# Choosing a quantum correction for a vibration

A classical simulation gives each vibration a classical free energy $F_{cl}$; the quantum value $F$ is higher. For a harmonic mode of frequency $\omega$ at temperature $T$, two shortcuts estimate the shift $F-F_{cl}$:

- **A:** the leading quantum correction, $F_2=(\hbar\omega)^2/(24k_BT)$.
- **B:** keep only the lowest quantum level, giving $\hbar\omega/2-F_{cl}$.

The figure compares both with the exact harmonic result at 300 K.

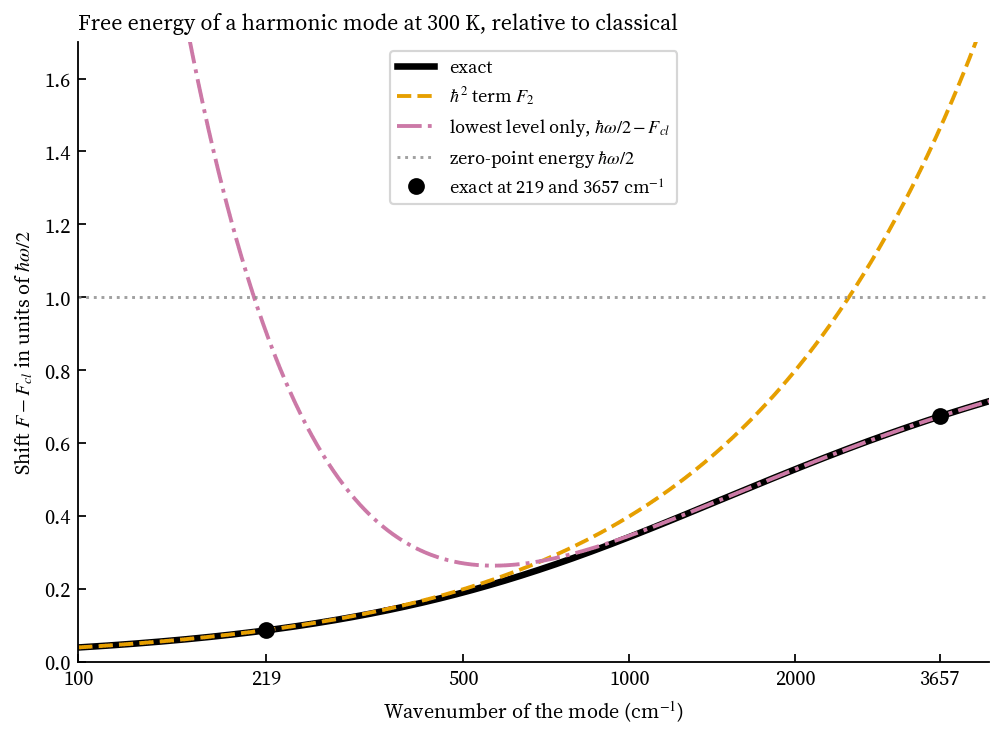

## Exercise

1. Which shortcut suits a 500 cm⁻¹ mode at 300 K?
2. Which suits the same mode at 150 K?
3. At 300 K you may choose the better shortcut for every mode. Estimate the largest error per mode, in cm⁻¹. Can errors from different modes cancel?

## Solution

**1.** Above 500 cm⁻¹, compare the distances of the dashed orange and dash-dotted pink curves from the black one. Orange is much closer: choose A. B fails here because it leaves out excited levels that are thermally populated.

**2.** In units of $\hbar\omega/2$, all three shifts depend only on $\hbar\omega/k_BT$. Halving $T$ doubles this ratio, just as doubling the wavenumber would. So the 300 K figure also serves 150 K, if read at 1000 cm⁻¹. There pink lies almost on black, while orange has risen away: choose B. The mode is unchanged, but the better shortcut is not.

**3.** Moving right, A gets worse and B gets better, so the worst case is where orange and pink cross, near 700 cm⁻¹. Their common height exceeds the black curve by about 0.02. One vertical unit is half the wavenumber, here 350 cm⁻¹, so the error is

$$0.02\times350\ \text{cm}^{-1}\approx7\ \text{cm}^{-1}.$$

This is about 3% of $k_BT$ (209 cm⁻¹). Both shortcuts err upwards, so errors from different modes add instead of cancelling.